# Phase fractions and free carbon in silicon carbonitride

## Statement

A silicon carbonitride film is written $\mathrm{SiC}_x\mathrm{N}_y$, where $x\ge 0$ and $y\ge 0$ are the numbers of carbon and nitrogen atoms per silicon atom. Two premises define its resolution into phases.

1. The film contains silicon, carbon and nitrogen and no further element. In particular it is free of hydrogen.
2. Each atom is assigned to one of three constituents of fixed composition: silicon nitride $\mathrm{Si_3N_4}$, silicon carbide $\mathrm{SiC}$, or elemental carbon, called free carbon.

**Result.** If $y\le 4/3$ and $x\ge 1-3y/4$, the film has the unique resolution

$$\mathrm{SiC}_x\mathrm{N}_y = a\,\mathrm{Si_3N_4}+b\,\mathrm{SiC}+f\,\mathrm{C},$$

with the following numbers of formula units per silicon atom:

$$a=\frac y4,\qquad b=1-\frac{3y}{4},\qquad f=x-1+\frac{3y}{4}. \tag{1}$$

The free carbon vanishes on the **saturated line**

$$4x+3y=4. \tag{2}$$

Problems 1 to 3 prove this result, express it in bonds and convert it to atom, mass and volume fractions. Problems 4 to 7 connect it with the gases of a deposition and apply it to a carbon-rich film from bis(trimethylsilyl)carbodiimide. The symbol $f$ stands for the expression in (1) even where that expression is negative.

## Problem 1. The element balance

Derive (1). Show that the two inequalities are necessary and sufficient for the resolution, and describe the compositions on and beyond their boundaries.

**Solution.** The silicon, carbon and nitrogen atoms of the constituents must add up to those of the film:

$$3a+b=1,\qquad b+f=x,\qquad 4a=y .$$

The determinant of this linear system in $(a,b,f)$ is 4, so it has one solution. The nitrogen balance gives $a=y/4$. The nitride then holds $3y/4$ of the silicon, and the silicon balance leaves $b=1-3y/4$ for the carbide. The carbide holds $b$ carbon atoms, so $f=x-b=x-1+3y/4$.

The solution describes a mixture when none of the three amounts is negative. The condition $a\ge0$ follows from $y\ge0$. The condition $b\ge0$ is equivalent to $y\le4/3$, and $f\ge0$ is equivalent to $x\ge1-3y/4$.

Setting $f=0$ and multiplying by 4 gives (2). In the $(x,y)$ plane this line joins silicon carbide at $(1,0)$ to silicon nitride at $(0,4/3)$, and its points are the mixtures of these two compounds. Since $a$ and $b$ do not depend on $x$, carbon added at fixed $y$ to a film on or above the line becomes free carbon atom for atom. Nitrogen added at fixed $x$ moves silicon from the carbide to the nitride and frees $3/4$ of a carbon atom per nitrogen atom, until the carbide is used up at $y=4/3$.

Below the line, where $4x+3y<4$, replace free carbon by an amount $s$ of free silicon. The balances become $3a+b+s=1$, $b=x$ and $4a=y$, so that

$$s=1-x-\frac{3y}{4}=-f .$$

A negative $f$ therefore measures an excess of silicon. For $y>4/3$, nitride containing all the silicon binds $4/3$ nitrogen atoms, and the remaining $y-4/3$ have no place among the three constituents.

## Problem 2. The same numbers from a bond count

Replace premise 2 by a covalent network in which each silicon and each carbon atom has four valences and each nitrogen atom three, all used in bonds. Let $B_{PQ}$ be the number of bonds between elements $P$ and $Q$ per silicon atom, a double bond counting twice and a triple bond three times. Show that

$$2f=B_{\mathrm{CC}}+B_{\mathrm{CN}}+B_{\mathrm{NN}}-B_{\mathrm{SiSi}}, \tag{3}$$

and find the bond numbers of a network without C–N, N–N and Si–Si bonds.

**Solution.** A bond between unlike atoms uses one valence of each element, and a bond between like atoms uses two of the same element. The valence balances are

$$\begin{aligned}
4&=B_{\mathrm{SiN}}+B_{\mathrm{SiC}}+2B_{\mathrm{SiSi}},\\
4x&=B_{\mathrm{SiC}}+B_{\mathrm{CN}}+2B_{\mathrm{CC}},\\
3y&=B_{\mathrm{SiN}}+B_{\mathrm{CN}}+2B_{\mathrm{NN}}.
\end{aligned}$$

Add the last two and subtract the first. The Si–N and Si–C terms cancel, the left side becomes $4x+3y-4=4f$, and division by 2 gives (3). The saturated line is thus the set of compositions at which carbon and nitrogen together offer as many valences as silicon does.

Without C–N, N–N and Si–Si bonds the balances give

$$B_{\mathrm{SiN}}=3y=12a,\qquad B_{\mathrm{SiC}}=4-3y=4b,\qquad B_{\mathrm{CC}}=2f .$$

Suppose further that each carbon atom is bonded either to four silicon atoms or to carbon atoms alone. The first kind then numbers $B_{\mathrm{SiC}}/4=b$ and the second $B_{\mathrm{CC}}/2=f$, in agreement with (1).

This count puts no condition on how carbon and nitrogen neighbours are distributed among the silicon atoms. A network in which a silicon atom has neighbours of both kinds has the same $a$, $b$ and $f$ as a mixture of separate phases, so the composition does not distinguish the two. If C–N bonds are admitted while N–N and Si–Si bonds remain absent, (3) gives $B_{\mathrm{CC}}=2f-B_{\mathrm{CN}}$: at fixed composition each C–N bond replaces one C–C bond.

## Problem 3. Atom, mass and volume fractions

Label nitride, carbide and free carbon by $i=1,2,3$, with amounts $(z_1,z_2,z_3)=(a,b,f)$. Find the fractions $X_i$ of the atoms, $w_i$ of the mass and $\varphi_i$ of the volume that belong to each. For the volumes, take a pore-free film in which each constituent fills its own volume at a density $\rho_i$.

**Solution.** There are $1+x+y$ atoms per silicon atom, so the atom fractions of the elements are

$$(c_{\mathrm{Si}},c_{\mathrm C},c_{\mathrm N})=\frac{(1,x,y)}{1+x+y}.$$

The three formula units contain 7, 2 and 1 atoms. Dividing $7a$, $2b$ and $f$ by $1+x+y$ gives

$$X_1=\frac74c_{\mathrm N},\qquad X_2=2c_{\mathrm{Si}}-\frac32c_{\mathrm N},\qquad X_3=c_{\mathrm C}-c_{\mathrm{Si}}+\frac34c_{\mathrm N}. \tag{4}$$

Their sum is $c_{\mathrm{Si}}+c_{\mathrm C}+c_{\mathrm N}=1$. The quantity $X_3$ refers the free carbon to all atoms; referred to the carbon atoms, its share is $f/x$.

With atomic masses $m_{\mathrm{Si}}$, $m_{\mathrm C}$ and $m_{\mathrm N}$, the formula masses are $M_1=3m_{\mathrm{Si}}+4m_{\mathrm N}$, $M_2=m_{\mathrm{Si}}+m_{\mathrm C}$ and $M_3=m_{\mathrm C}$. By the element balances, the mass per silicon atom and the mass fractions are

$$M=\sum_i z_iM_i=m_{\mathrm{Si}}+x\,m_{\mathrm C}+y\,m_{\mathrm N},\qquad w_i=\frac{z_iM_i}{M}. \tag{5}$$

A formula unit occupies the volume $v_i=M_i/\rho_i$. The volume per silicon atom, the film density and the volume fractions are then

$$V=\sum_i z_iv_i,\qquad \rho=\frac MV,\qquad \varphi_i=\frac{z_iv_i}{V}=w_i\,\frac{\rho}{\rho_i}. \tag{6}$$

A constituent less dense than the film therefore has a volume fraction larger than its mass fraction.

At fixed $y$ the volume $av_1+bv_2$ of the two compounds is fixed. From $\varphi_3/(1-\varphi_3)=fv_3/(av_1+bv_2)$, the carbon content that gives a prescribed $\varphi_3<1$ is

$$x=1-\frac{3y}{4}+\frac{\varphi_3}{1-\varphi_3}\,\frac{av_1+bv_2}{v_3}. \tag{7}$$

## Problem 4. A conserved carbon excess

For a species with $\nu_{\mathrm{Si}}$, $\nu_{\mathrm C}$, $\nu_{\mathrm N}$ and $\nu_{\mathrm H}$ atoms of the four elements, define the **carbon excess**

$$E=\nu_{\mathrm C}-\nu_{\mathrm{Si}}+\frac34\nu_{\mathrm N}-\frac14\nu_{\mathrm H}. \tag{8}$$

Let a deposition consume $r_j$ molecules of gas $j$ per silicon atom deposited, with $r_j$ negative for a gas that is released. Show that a hydrogen-free film, formed as the sole solid product, has

$$f=\sum_j r_jE_j . \tag{9}$$

Evaluate $E$ for methane, ammonia, hydrogen cyanide, nitrogen, hydrogen and bis(trimethylsilyl)carbodiimide, $\mathrm{(CH_3)_3Si{-}N{=}C{=}N{-}Si(CH_3)_3}$, whose sum formula is $\mathrm{Si_2C_7N_2H_{18}}$.

**Solution.** A chemical reaction conserves the number of atoms of each element, and hence any linear combination of these numbers. The net carbon excess taken from the gas therefore equals that of the film. For one unit $\mathrm{SiC}_x\mathrm{N}_y$, (8) gives $E=x-1+3y/4=f$, which proves (9). Inserting the formulas of the gases gives:

| Gas | $E$ |
|---|---|
| $\mathrm{CH_4}$ | $0$ |
| $\mathrm{NH_3}$ | $0$ |
| $\mathrm{HCN}$ | $3/2$ |
| $\mathrm{N_2}$ | $3/2$ |
| $\mathrm{H_2}$ | $-1/2$ |
| $\mathrm{Si_2C_7N_2H_{18}}$ | $2$ |

These values can also be read from the bonds. With one valence for hydrogen, (8) assigns $+1/4$ to each valence of carbon or nitrogen and $-1/4$ to each valence of silicon or hydrogen. The bonds Si–C, Si–N, C–H and N–H then contribute zero, while each carbon–nitrogen bond contributes $1/2$ per unit of bond order. The excess of the precursor, 2 per molecule or 1 per silicon atom, is the contribution of its two C=N double bonds.

## Problem 5. Bounds for the carbodiimide precursor

Model the thermal deposition by assuming that the film is hydrogen-free, that all silicon of the converted precursor enters it, that no other feed gas reacts, and that the remaining atoms leave as the five small molecules of the table:

$$\tfrac12\,\mathrm{Si_2C_7N_2H_{18}}\to \mathrm{SiC}_x\mathrm{N}_y+u\,\mathrm{CH_4}+k\,\mathrm{NH_3}+h\,\mathrm{HCN}+p\,\mathrm{N_2}+q\,\mathrm{H_2}.$$

The five coefficients are non-negative. Show that

$$\frac{3y-1}{2}\le f\le\frac52+\frac{3y}{4}, \tag{10}$$

so that a film retaining more than one third of the precursor's nitrogen contains free carbon.

**Solution.** The carbon, nitrogen and hydrogen balances are

$$x=\frac72-u-h,\qquad y=1-k-h-2p,\qquad 4u+3k+h+2q=9. \tag{11}$$

The precursor has one nitrogen atom per silicon atom, so $y$ is also the fraction of nitrogen retained. Since $y\le1$, the condition $y\le4/3$ is met and $b\ge1/4$. Equation (9) gives

$$f=1+\frac q2-\frac32\,(h+p). \tag{12}$$

Subtracting $(3y-1)/2$, with $y$ from (11), leaves

$$f-\frac{3y-1}{2}=\frac{q+3k+3p}{2}\ge0 .$$

Equality holds for $q=k=p=0$. Then $h=1-y$, $u=(8+y)/4$ and $x=1/2+3y/4$. For the upper bound, (1) and (11) give

$$\frac52+\frac{3y}{4}-f=\frac72-x=u+h\ge0 ,$$

with equality when all carbon stays in the film. This proves (10), whose lower bound is positive for $y>1/3$.

With all nitrogen retained, $y=1$, the bounds are $1\le f\le13/4$. Written for two precursor molecules, the two limiting reactions are

$$2\,\mathrm{Si_2C_7N_2H_{18}}\to\mathrm{Si_3N_4}+\mathrm{SiC}+4\,\mathrm C+9\,\mathrm{CH_4},$$

$$2\,\mathrm{Si_2C_7N_2H_{18}}\to\mathrm{Si_3N_4}+\mathrm{SiC}+13\,\mathrm C+18\,\mathrm{H_2}.$$

In the first, all the hydrogen of the precursor leaves as methane, and one free carbon atom per silicon atom still remains.

## Problem 6. Reaching the saturated line

Extend the model of Problem 5 by feeding hydrogen or ammonia, so that $q$ or $k$ may be negative. Find the condition for a film on the saturated line, and the effect of each gas.

**Solution.** Equations (11) and (12) hold for either sign of $q$ and $k$. Setting $f=0$ in (12) gives

$$q=3(h+p)-2. \tag{13}$$

If neither hydrogen cyanide nor nitrogen is released, saturation requires $q=-2$, a net uptake of four hydrogen molecules per precursor molecule. For $y=1$ the reaction is

$$2\,\mathrm{Si_2C_7N_2H_{18}}+8\,\mathrm{H_2}\to\mathrm{Si_3N_4}+\mathrm{SiC}+13\,\mathrm{CH_4}.$$

The ammonia coefficient does not appear in (12). For $h=p=q=0$ the balances give $x=5/4+3k/4$ and $y=1-k$, so the composition moves parallel to the saturated line at $f=1$. Ammonia taken up in this way turns carbide into nitride and methane, and the carbide is used up at $k=-1/3$. To reach saturation without net exchange of hydrogen gas, (13) requires $h+p=2/3$. One such balance with $y=1$ is $h=0$, $p=2/3$, $k=-4/3$ and $u=13/4$, in which the ammonia supplies hydrogen for methane and its nitrogen leaves as $\mathrm{N_2}$.

## Problem 7. A carbon-rich film from bis(trimethylsilyl)carbodiimide

Let a hydrogen-free film grown under the premises of Problem 5 have the given composition 25 at.% silicon, 55 at.% carbon and 20 at.% nitrogen. The atomic masses are 28.085 amu for silicon, 12.011 amu for carbon and 14.007 amu for nitrogen. Assume model densities of 3.0 g/cm³ for the nitride, 3.2 g/cm³ for the carbide and 2.0 g/cm³ for free carbon.

(a) Resolve the film into its constituents.

(b) Find its mass and volume fractions, and those of the two limiting films of (10) with the same $y$.

(c) Assuming that the lost nitrogen leaves as hydrogen cyanide, find the gases released and the hydrogen uptake that would put the film on the saturated line.

**Solution.** (a) The atom ratios are $x=c_{\mathrm C}/c_{\mathrm{Si}}$ = 2.20 and $y=c_{\mathrm N}/c_{\mathrm{Si}}$ = 0.800. Here $y<4/3$, and $x$ exceeds the saturated value $1-3y/4$ = 0.400, so (1) applies. Per silicon atom the film contains

- $a$ = 0.200 formula units of $\mathrm{Si_3N_4}$,
- $b$ = 0.400 formula units of $\mathrm{SiC}$,
- $f$ = 1.80 atoms of free carbon.

By (4) these constituents hold 35 %, 20 % and 45 % of the atoms. Of the carbon atoms, 81.8 % are free.

(b) At this $y$ the bounds (10) are 0.700 and 3.10, and the film lies between them. The three films share $a$ and $b$. Equations (5) and (6) give the following values, of which the volume fractions and densities belong to the model with the assumed $\rho_i$.

| Quantity | Lower limit | Given film | Upper limit |
|---|---|---|---|
| Carbon per silicon atom, $x$ | 1.10 | 2.20 | 3.50 |
| Free carbon per silicon atom, $f$ | 0.700 | 1.80 | 3.10 |
| Mass $M$ (amu) | 52.5 | 65.7 | 81.3 |
| Nitride, $w_1$ (%) | 53.4 | 42.7 | 34.5 |
| Carbide, $w_2$ (%) | 30.5 | 24.4 | 19.7 |
| Free carbon, $w_3$ (%) | 16.0 | 32.9 | 45.8 |
| Nitride, $\varphi_1$ (%) | 50.4 | 37.2 | 28.4 |
| Carbide, $\varphi_2$ (%) | 27.0 | 19.9 | 15.2 |
| Free carbon, $\varphi_3$ (%) | 22.6 | 42.9 | 56.4 |
| Density $\rho$ (g/cm³) | 2.83 | 2.61 | 2.47 |

In the given film the nitride is the largest constituent by mass, while free carbon is the largest by volume in the model. By (7), free carbon fills half the model volume at $x$ = 2.79, which lies between the given film and the upper limit.

The free carbon per silicon atom, $f$, is plotted for the two limits of (10) against $y$, the fraction of the precursor's nitrogen retained, with the given film between them at $y$ = 0.800 and $f$ = 1.80. The lower limit crosses the saturated line at $y=1/3$, so under the premises of Problem 5 every film that retains more nitrogen contains free carbon. Only at smaller $y$ do the balances admit a negative $f$, that is, an excess of silicon.

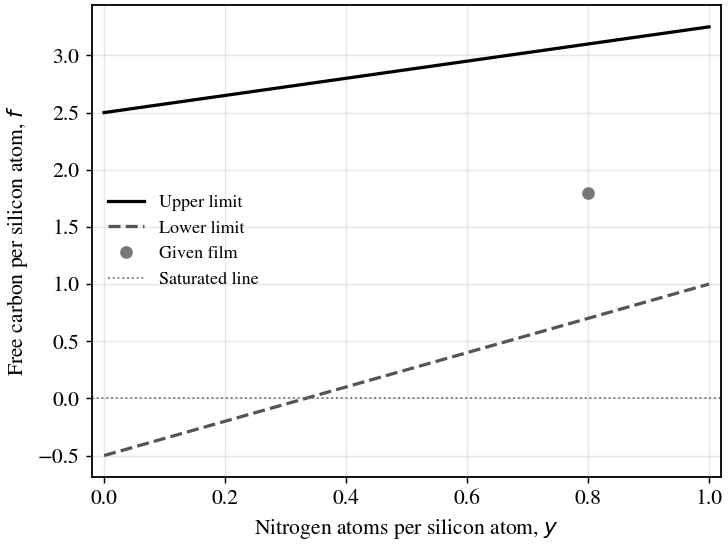

(c) With $k=p=0$, the balances (11) give $h=1-y$ = 0.200 molecules of hydrogen cyanide, $u=7/2-x-h$ = 1.10 of methane and $q=(9-4u-h)/2$ = 2.20 of hydrogen per silicon atom. Equation (12) returns $f$ = 1.80 from these gas amounts, the value found from the composition in (a).

At the same $y$ and $h$, saturation requires $q=3h-2$ = −1.40 by (13). This is lower than the value for the given film by $2f$, because each free carbon atom takes two hydrogen molecules to leave as methane. Removing the 32.9 % by mass of free carbon thus requires a change from a net release of 4.40 to a net uptake of 2.80 hydrogen molecules per precursor molecule converted.